\textbf{Student.} Take a capacitive switch whose moving electrode rests on an oxide layer for a small fraction of each cycle. The oxide charges while the switch is down and discharges while it is up. I would estimate the accumulated charge as the saturation charge times that fraction. Why should it be any larger?

\textbf{Lecturer.} Your estimate contains neither the rate of charging nor the rate of discharging, so let us put both in and see when it survives. We need three premises.

First, the drive is periodic, with period $T=1/f$. Each cycle begins with a down interval of length $DT$ and ends with an up interval of length $(1-D)T$, where $0<D<1$. The electrode follows the drive and its travel time is taken as zero, so the duty cycle $D$ is the fraction of time spent down.

Second, the state of the dielectric is described by one number, the trapped charge per unit area $Q(t)$, which is continuous in time. The drive voltage has the same size and polarity in every down interval and is zero in every up interval. We take the charge it deposits to be positive; for the opposite sign, read $Q$ as a magnitude.

Third, the kinetics are of first order:
\begin{equation}
\frac{dQ}{dt}=
\begin{cases}
(Q_m-Q)/\tau_c & \text{while down},\\
-Q/\tau_d & \text{while up}.
\end{cases}
\label{eq:kinetics}
\end{equation}
The saturation charge $Q_m$, the charging time $\tau_c$ and the decay time $\tau_d$ are positive constants, independent of $Q$, $D$ and $f$.

\textbf{Student.} You have switched off the decay in the down state. If traps can empty while the switch is up, they should be allowed to empty while it is down.

\textbf{Lecturer.} A linear loss is already included. Suppose the down state has a filling term $(Q_f-Q)/\tau_1$ and a loss term $-Q/\tau_2$, with constant $Q_f$, $\tau_1$ and $\tau_2$. Their sum is $(Q_m-Q)/\tau_c$ with $1/\tau_c=1/\tau_1+1/\tau_2$ and $Q_m=Q_f\tau_c/\tau_1$. So $\tau_c$ and $Q_m$ describe the net effect of both processes.

\textbf{Student.} Then I can average the two lines of Eq.~\eqref{eq:kinetics} with weights $D$ and $1-D$, set the result to zero, and be done.

\textbf{Lecturer.} That gives $Q$ the same value in both intervals, which presumes that it changes little during a cycle. We have to prove that, so we solve each interval separately. Measure each interval in units of its own time constant:
\begin{equation}
a=\frac{DT}{\tau_c},\qquad b=\frac{(1-D)T}{\tau_d}.
\label{eq:ab}
\end{equation}
Let cycle $n$ run from $(n-1)T$ to $nT$. Call the charge at its end $Q_n$, and the charge at the end of its down interval $P_n$. While the switch is down, the difference $Q-Q_m$ decays exponentially with time constant $\tau_c$. While it is up, $Q$ itself decays with time constant $\tau_d$. Continuity joins the two pieces:
\begin{equation}
P_n=Q_m+(Q_{n-1}-Q_m)e^{-a},\qquad Q_n=P_n\,e^{-b}.
\label{eq:pieces}
\end{equation}
Eliminating $P_n$ gives the change over one whole cycle,
\begin{equation}
Q_n=e^{-(a+b)}\,Q_{n-1}+Q_m\,e^{-b}\left(1-e^{-a}\right).
\label{eq:map}
\end{equation}

\textbf{Student.} Every cycle adds the same positive term. Why should the charge settle, and why should the value it settles at be independent of where it started?

\textbf{Lecturer.} Because every cycle also multiplies the old charge by $e^{-(a+b)}<1$. Set $Q_n=Q_{n-1}=Q_-$ in Eq.~\eqref{eq:map}. The equation is linear and has one solution, and Eq.~\eqref{eq:pieces} gives the corresponding peak $Q_+=Q_-e^{b}$:
\begin{equation}
Q_-=Q_m\,\frac{e^{a}-1}{e^{a+b}-1},\qquad
Q_+=Q_m\,\frac{1-e^{-a}}{1-e^{-(a+b)}}.
\label{eq:periodic}
\end{equation}
Both lie between $0$ and $Q_m$. By Eq.~\eqref{eq:kinetics}, the charge in this periodic state therefore rises steadily from $Q_-$ to $Q_+$ while the switch is down and falls steadily back while it is up.

Now subtract the equation for $Q_-$ from Eq.~\eqref{eq:map}. The constant term cancels and leaves $Q_n-Q_-=e^{-(a+b)}(Q_{n-1}-Q_-)$. Applying this $n$ times gives
\begin{equation}
Q_n=Q_-+(Q_0-Q_-)\,e^{-nT/\tau},\qquad
\frac{1}{\tau}=\frac{D}{\tau_c}+\frac{1-D}{\tau_d},
\label{eq:approach}
\end{equation}
where we used $a+b=T/\tau$. Any initial charge $Q_0$ is forgotten with the time constant $\tau$, and $\tau$ does not contain the frequency.

\textbf{Student.} But $Q_-$ and $Q_+$ do contain it, through $a$ and $b$. So the accumulated charge depends on how fast I cycle.

\textbf{Lecturer.} At a finite period it does. To isolate that dependence, trade $a$ and $b$ for their sum and for the share of $a$ in that sum:
\begin{equation}
s=a+b=\frac{T}{\tau},\qquad
p=\frac{a}{a+b}=\frac{D\tau_d}{D\tau_d+(1-D)\tau_c}.
\label{eq:sp}
\end{equation}
The period has cancelled from $p$, and $0<p<1$. Since $a=ps$, Eq.~\eqref{eq:periodic} becomes
\begin{equation}
\frac{Q_-}{Q_m}=\frac{e^{ps}-1}{e^{s}-1},\qquad
\frac{Q_+}{Q_m}=\frac{1-e^{-ps}}{1-e^{-s}}.
\label{eq:scaled}
\end{equation}
Cycling much faster than both processes means $T\ll\tau_c$ and $T\ll\tau_d$. Because $1/\tau$ is a weighted mean of $1/\tau_c$ and $1/\tau_d$, this makes $s\ll1$. As $s\to0$, each numerator in Eq.~\eqref{eq:scaled} is $ps$ to leading order and each denominator is $s$. Peak and trough then approach the common limit $Q_*=pQ_m$, or
\begin{equation}
\boxed{\,Q_*=Q_m\,\frac{D\tau_d}{D\tau_d+(1-D)\tau_c}\,}
\label{eq:result}
\end{equation}
At fixed $D$ this limit does not depend on the cycling frequency.

\textbf{Student.} If I double the frequency, the electrode lands twice as often. How can that leave no trace?

\textbf{Lecturer.} Each landing lasts half as long, and Eq.~\eqref{eq:kinetics} assigns charge to the time spent down and none to the landing itself. To first order in $T$, a cycle at charge $Q_*$ gains $(Q_m-Q_*)DT/\tau_c$ and loses $Q_*(1-D)T/\tau_d$. Equate the two and $T$ divides out:
\begin{equation}
\frac{D\,(Q_m-Q_*)}{\tau_c}=\frac{(1-D)\,Q_*}{\tau_d}.
\label{eq:balance}
\end{equation}
This is the averaged equation you proposed, and its solution is Eq.~\eqref{eq:result}.

\textbf{Student.} No switch runs at zero period. At a given $T$, how far can the charge be from $Q_*$? I want a bound.

\textbf{Lecturer.} First we show that $Q_*$ lies between trough and peak. The function $e^x-1$ is strictly convex and vanishes at $x=0$, so $e^{ps}-1<p\,(e^s-1)$. The function $1-e^{-x}$ is strictly concave and vanishes there too, so $1-e^{-ps}>p\,(1-e^{-s})$. With Eq.~\eqref{eq:scaled} these give
\begin{equation}
Q_-<Q_*<Q_+
\label{eq:bracket}
\end{equation}
at every period. It remains to bound the ripple $\Delta Q=Q_+-Q_-=Q_+(1-e^{-b})$. From Eq.~\eqref{eq:periodic},
\begin{equation}
\Delta Q=Q_m\,\frac{(1-e^{-a})(1-e^{-b})}{1-e^{-(a+b)}}
=\frac{2Q_m}{\coth(a/2)+\coth(b/2)}.
\label{eq:ripple}
\end{equation}
For the second form, write $\coth(a/2)=(1+e^{-a})/(1-e^{-a})$, do the same for $b$, and add over a common denominator. Now factor out the small-period behaviour by defining $G$:
\begin{equation}
\Delta Q=Q_m\,\frac{ab}{a+b}\,G,\qquad
G=\frac{2/a+2/b}{\coth(a/2)+\coth(b/2)}.
\label{eq:G}
\end{equation}
For $u>0$, the partial-fraction expansion of the hyperbolic cotangent is
\begin{equation}
\coth u=\frac1u+\sum_{j=1}^{\infty}\frac{2u}{u^2+j^2\pi^2}.
\end{equation}
The sum is positive, and it is smaller than $\sum_j 2u/(j^2\pi^2)=u/3$. The denominator of $G$ therefore exceeds the numerator, by less than $(a+b)/6$. That amount is $ab/12$ times the numerator, so
\begin{equation}
\frac{1}{1+ab/12}<G<1.
\label{eq:Gbound}
\end{equation}
Since $Q_m\,ab/(a+b)=bQ_*$, the ripple is smaller than $bQ_*$. In the periodic state both $Q(t)$ and $Q_*$ lie between $Q_-$ and $Q_+$, and hence at every instant
\begin{equation}
\frac{|Q(t)-Q_*|}{Q_*}<b=\frac{(1-D)T}{\tau_d}.
\label{eq:error}
\end{equation}
That is your bound. It also proves what the averaging presumed: for $T\ll\tau_d$, the charge of the periodic state changes by a small fraction of itself during a cycle.

\textbf{Student.} I still want to defend $DQ_m$. Perhaps it is the time average, and your $Q_*$ is something else.

\textbf{Lecturer.} Then let us compute the time average $\overline{Q}$ of the periodic state. Integrate Eq.~\eqref{eq:kinetics} over each interval. The charge changes by $+\Delta Q$ in the first and by $-\Delta Q$ in the second, so
\begin{equation}
\int_{\text{down}}Q\,dt=Q_mDT-\tau_c\,\Delta Q,\qquad
\int_{\text{up}}Q\,dt=\tau_d\,\Delta Q.
\end{equation}
Equation~\eqref{eq:G} can be written as $\Delta Q=Q_m\,p\,b\,G$ or as $\Delta Q=Q_m(1-p)\,a\,G$. With Eq.~\eqref{eq:ab}, the first form gives $\tau_d\Delta Q/T=Q_m\,p(1-D)G$, and the second gives $\tau_c\Delta Q/T=Q_m(1-p)DG$. Adding the two integrals and dividing by $T$, we obtain
\begin{equation}
\overline{Q}=Q_m\left[D+(p-D)\,G\right],\qquad
p-D=\frac{D(1-D)(\tau_d-\tau_c)}{D\tau_d+(1-D)\tau_c}.
\label{eq:mean}
\end{equation}
Your estimate is right in two cases. If $\tau_d=\tau_c$, then $p=D$ and the average is $DQ_m$ at every frequency. If $T\to\infty$, the numerator of $G$ tends to zero and its denominator to $2$, so the average tends to $DQ_m$. In that limit the dielectric fills and empties completely in each cycle, with $Q_+\to Q_m$ and $Q_-\to0$.

At any finite period with $\tau_d>\tau_c$, your estimate is too low. Equation~\eqref{eq:Gbound} gives $1-G<ab/12$, and so
\begin{equation}
\left|\overline{Q}-Q_*\right|=Q_m\,|p-D|\,(1-G)\le Q_m\,|p-D|\,\frac{ab}{12}.
\label{eq:meanbound}
\end{equation}
The average approaches $Q_*$ with an error of second order in $T$, while the ripple is of first order.

\textbf{Student.} So far this limits the charge. What makes it a limit on the duty cycle?

\textbf{Lecturer.} The switch has to open when the drive is removed, and that needs a mechanical model. Take parallel electrodes of area $A$, with no fringing fields and no adhesion, and use SI units. The fixed electrode, at height $x=0$, is grounded and carries an oxide of thickness $d$ and relative permittivity $\varepsilon_r$. The trapped charge is a uniform sheet at height $z$, with $0<z<d$. A vacuum gap $g$ separates the oxide from the moving electrode, which is at potential $V$ and hangs on a spring of stiffness $k$, relaxed at $g=g_0$. Down means $g=0$, and up means out of contact. We take the drive to be strong enough to close the switch at any charge that arises.

Let $E_1$, $E_2$ and $E$ be the fields along $+x$ below the sheet, above the sheet and in the gap. Gauss's law at the sheet and at the oxide surface, together with the potential difference between the electrodes, gives
\begin{equation}
\varepsilon_r\varepsilon_0(E_2-E_1)=Q,\qquad
\varepsilon_rE_2=E,\qquad
V=-\left[E_1z+E_2(d-z)+Eg\right].
\end{equation}
Substituting $E_2=E/\varepsilon_r$ and $E_1=E_2-Q/(\varepsilon_r\varepsilon_0)$ into the last relation,
\begin{equation}
E=\frac{Qz/(\varepsilon_r\varepsilon_0)-V}{g+d/\varepsilon_r}.
\label{eq:field}
\end{equation}
This field pulls the moving conductor down with the force $\varepsilon_0E^2A/2$. At the moment of release $V=0$ and $g\to0$, so $E=Qz/(\varepsilon_0d)$. The electrode lifts off if the spring force $kg_0$ exceeds the pull, that is, if
\begin{equation}
Q<Q_c=\frac{d}{z}\sqrt{\frac{2\varepsilon_0kg_0}{A}}.
\label{eq:Qc}
\end{equation}

\textbf{Student.} Release comes at the end of the down interval, when the charge is at its peak. You should be testing $Q_+$, and you have been advertising $Q_*$.

\textbf{Lecturer.} Yes, the peak decides. For an initially uncharged oxide, Eqs.~\eqref{eq:pieces} and \eqref{eq:approach} give
\begin{equation}
P_n=Q_+\left(1-e^{-nT/\tau}\right).
\label{eq:peaks}
\end{equation}
The peaks climb toward $Q_+$ from below. The switch therefore releases in every cycle if $Q_+\le Q_c$, and eventually sticks if $Q_+>Q_c$. If $Q_c\ge Q_m$ it cannot stick, so let $r=Q_c/Q_m$ be less than $1$.

To see how the peak depends on the period, differentiate Eq.~\eqref{eq:scaled} at fixed $p$:
\begin{equation}
\frac{d\ln Q_+}{ds}=\frac{\varphi(ps)-\varphi(s)}{s},\qquad
\varphi(u)=\frac{u}{e^u-1}.
\end{equation}
The reciprocal $1/\varphi(u)$ has a power series with positive coefficients, so $\varphi$ decreases for $u>0$, and the derivative is positive. As the period grows, $Q_+$ rises steadily from $Q_*$ to $Q_m$. Thus $Q_*$ is the floor below which no choice of frequency can bring the peak, and lasting operation requires $Q_*<Q_c$, or $p<r$. By Eq.~\eqref{eq:sp},
\begin{equation}
\frac{p}{1-p}=\frac{D}{1-D}\,\frac{\tau_d}{\tau_c},
\end{equation}
so $p$ increases with $D$. Setting $p=r$ and solving for $D$ turns the requirement into
\begin{equation}
D<D_c=\frac{r\,\tau_c}{r\,\tau_c+(1-r)\,\tau_d}.
\label{eq:Dc}
\end{equation}
For $D<D_c$ there is one period $T_c$ at which $Q_+=Q_c$, and the switch keeps releasing for all $T\le T_c$. For $D\ge D_c$ it sticks at every frequency.

\textbf{Student.} And if I exceed $D_c$, how many cycles do I get?

\textbf{Lecturer.} Solve $P_n\ge Q_c$ with Eq.~\eqref{eq:peaks}. The first failed release occurs in the first cycle for which $nT$ reaches
\begin{equation}
t_s=-\tau\ln\left(1-\frac{Q_c}{Q_+}\right).
\label{eq:ts}
\end{equation}
Under fast cycling $Q_+$ tends to $Q_*$, and $t_s$ becomes independent of frequency. The number of cycles, which is $ft_s$ to within one, then grows in proportion to $f$ while the operating time stays fixed.

\textbf{Student.} Then give me numbers for a silicon dioxide switch at 1 percent duty. That still sounds too little to matter.

\textbf{Lecturer.} We represent it by a model switch with assumed parameters, so the results belong to the model and are not measured properties of silicon dioxide. For the oxide, assume $\tau_c=100$~s, $\tau_d=5000$~s, $Q_m=100$~nC/cm$^2$ and $z/d=0.5$. For the mechanics, assume $k=10$~N/m, $g_0=2$~$\mu$m and a square electrode of side 100~$\mu$m.

Equation~\eqref{eq:result} gives $Q_*=33.6$~nC/cm$^2$, which is 33.6 times your estimate of 1~nC/cm$^2$. By Eq.~\eqref{eq:approach} it builds up with the time constant $\tau=3356$~s. Equations~\eqref{eq:periodic} and \eqref{eq:mean} give the periodic state at four periods, with charges in nC/cm$^2$:

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (s) & $Q_-$ & $\overline{Q}$ & $Q_+$ \\
\hline
0.001 & 33.557 & 33.557 & 33.557 \\
1 & 33.554 & 33.557 & 33.560 \\
100 & 33.225 & 33.557 & 33.890 \\
1000 & 30.294 & 33.503 & 36.928 \\
\hline
\end{tabular}
\end{center}

For every period up to 1~s, Eq.~\eqref{eq:error} keeps the charge within 0.0198 percent of $Q_*$. In the last row the peak lies 10.0 percent above $Q_*$, while the average lies 0.160 percent below it.

Equation~\eqref{eq:Qc} gives $Q_c=37.6$~nC/cm$^2$. Your estimate would then allow a duty cycle of 37.6 percent, whereas Eq.~\eqref{eq:Dc} gives $D_c=1.19$ percent. At 1 percent the model switch is below that limit and keeps releasing for periods up to $T_c=1208$~s. Raise the duty cycle to 2 percent, and $Q_*$ becomes 50.5~nC/cm$^2$, which exceeds $Q_c$. Starting uncharged, the switch then sticks after $t_s=3453$~s in the fast-cycling limit.

Compare $Q_*$ and your estimate $DQ_m$ with the trough, average and peak of the periodic state, plotted against the period for the same oxide at 1 percent duty. At short periods all three curves merge at $Q_*$; as the period grows they separate, and the peak crosses $Q_c$ at $T_c=1208$~s. Beyond $T_c$ the curves hold only for an electrode that still follows the drive, so the average comes down toward your estimate only at periods for which the model switch would already stick.

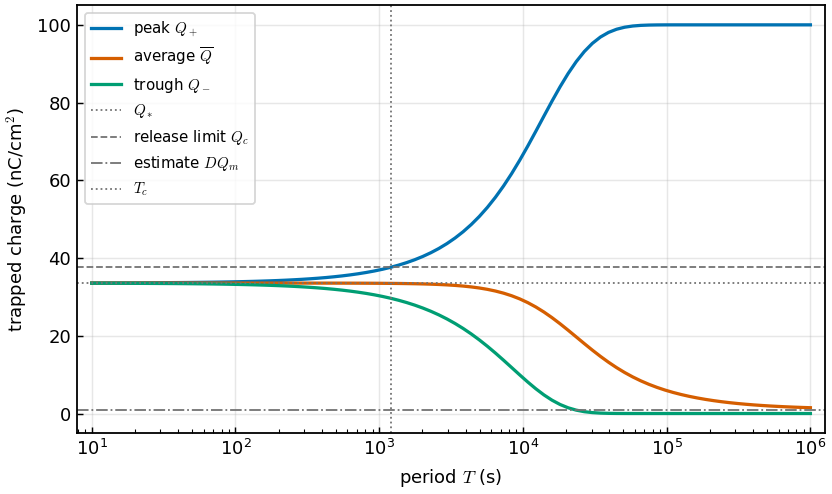

